Take a gas of electrons with equally many spins up and down, and tip the balance slightly. The correlation energy rises, and its curvature against the polarization, at fixed density, is the correlation part of the spin stiffness, $\alpha_r$. Today we'll see how a logarithm gets into it.

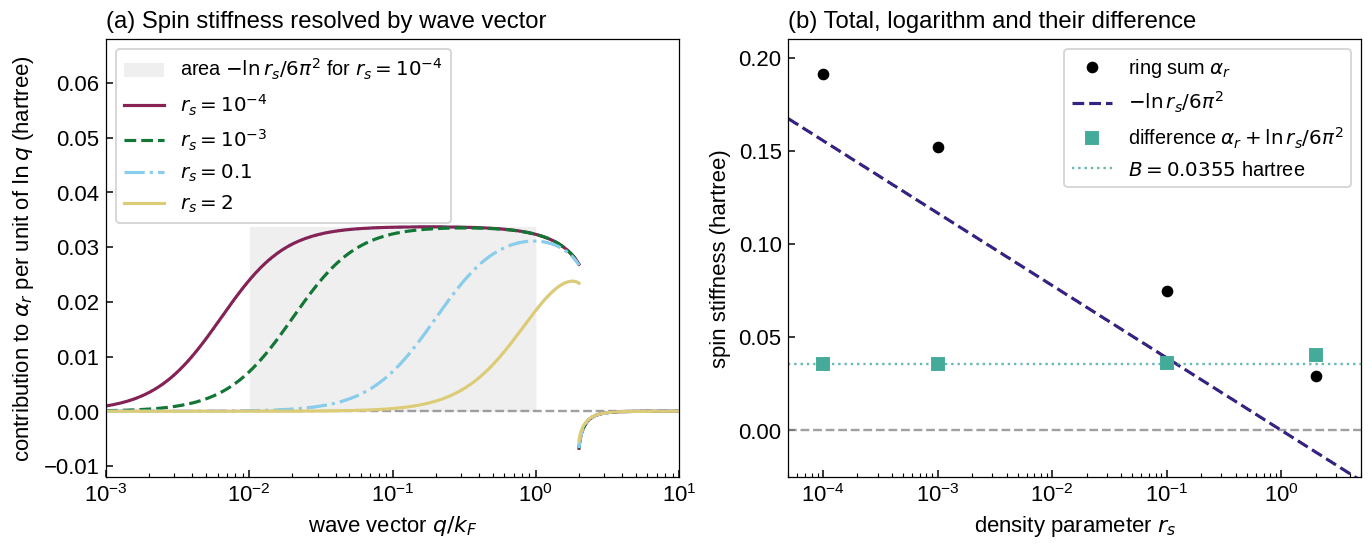

Start on the left, with the dark red curve. It sorts the stiffness by wave vector $q$, measured in units of the Fermi wave vector $k_F$. The height is the contribution per unit of $\ln q$, so areas on this logarithmic axis count directly: the whole signed area under the curve is $\alpha_r$.

Follow the flat top. Across more than a decade, each doubling of $q$ adds nearly the same amount. Here $q$ is far from both scales in the problem, the screening wave vector below and $k_F$ above, and nothing singles out one $q$ over another. The plateau height is $1/3\pi^2$, about 0.034 hartree.

Now the left edge. At long distances the electrons rearrange and screen each other, which cuts the contribution off. Step from dark red to dashed green. The density parameter $r_s$, the radius in bohr of a sphere holding one electron on average, has grown tenfold. Find where each curve passes half the plateau height: the crossing moves by a factor of about three. That is $\sqrt{10}$, because the screening wave vector, in units of $k_F$, grows as $\sqrt{r_s}$.

So what does that step cost? A strip of width $\ln\sqrt{10}=1.15$ and height 0.034, which is 0.039 hartree. Go to the right panel and read the drop between the first two black dots. There is your strip.

Back to the grey rectangle. It runs from $\sqrt{r_s}=0.01$ to 1 at plateau height, so its area is

$$\frac{1}{3\pi^2}\ln\frac{1}{\sqrt{r_s}}=-\frac{\ln r_s}{6\pi^2}.$$

That is the dashed line on the right. The logarithm is the length of a plateau, and the square root in the screening supplies the factor of one half.

The dots lie above that line, and the left panel shows where the extra comes from. Look at what the rectangle misses.

- **At the left end,** dark red reaches half height near 0.0065, not 0.01. Treat the soft edge as a sharp step there, and we gain $\ln(0.01/0.0065)\times0.034\approx0.015$ hartree.
- **At the right end,** the curve continues from 1 to 2 at a height of about 0.030. That adds $\ln 2\times0.030\approx0.021$.

Beyond $q=2k_F$, the diameter of the Fermi sphere, the contribution turns negative, but that sliver is too thin to matter in our estimate. Together we have about 0.036 hartree. Compare that with the leftmost teal square.

Why do the first squares sit level? When $r_s$ changes, the left edge slides almost without changing shape, and the right end stays put. The middle of the plateau stretches or shrinks; the two ends keep their areas. The middle gives the logarithm, the ends give the constant.

Finally, the yellow curve, $r_s=2$. Look for its plateau. The rising edge runs straight into the drop at $2k_F$, so there is no middle left to measure. Our rectangle would have to run from $\sqrt2$ back to 1, with negative width, and on the right the dashed line has indeed gone below zero. The black dot has not: the area under the yellow curve is still plainly positive. And the teal square has begun to leave its dotted line, since the two ends now overlap and can no longer be counted separately.

One word about the model. These are nonrelativistic electrons in a uniform positive background, treated in the ring approximation, also called the random-phase approximation. Real electrons squeezed to $r_s=10^{-4}$ would be strongly relativistic; we go there only to make the plateau long enough to see.

Take this with you to other problems. When an integral gives you a logarithm, plot its integrand per unit of $\ln q$ and look for the flat stretch. Its height gives the coefficient, and whatever sets its two ends tells you what belongs inside the logarithm.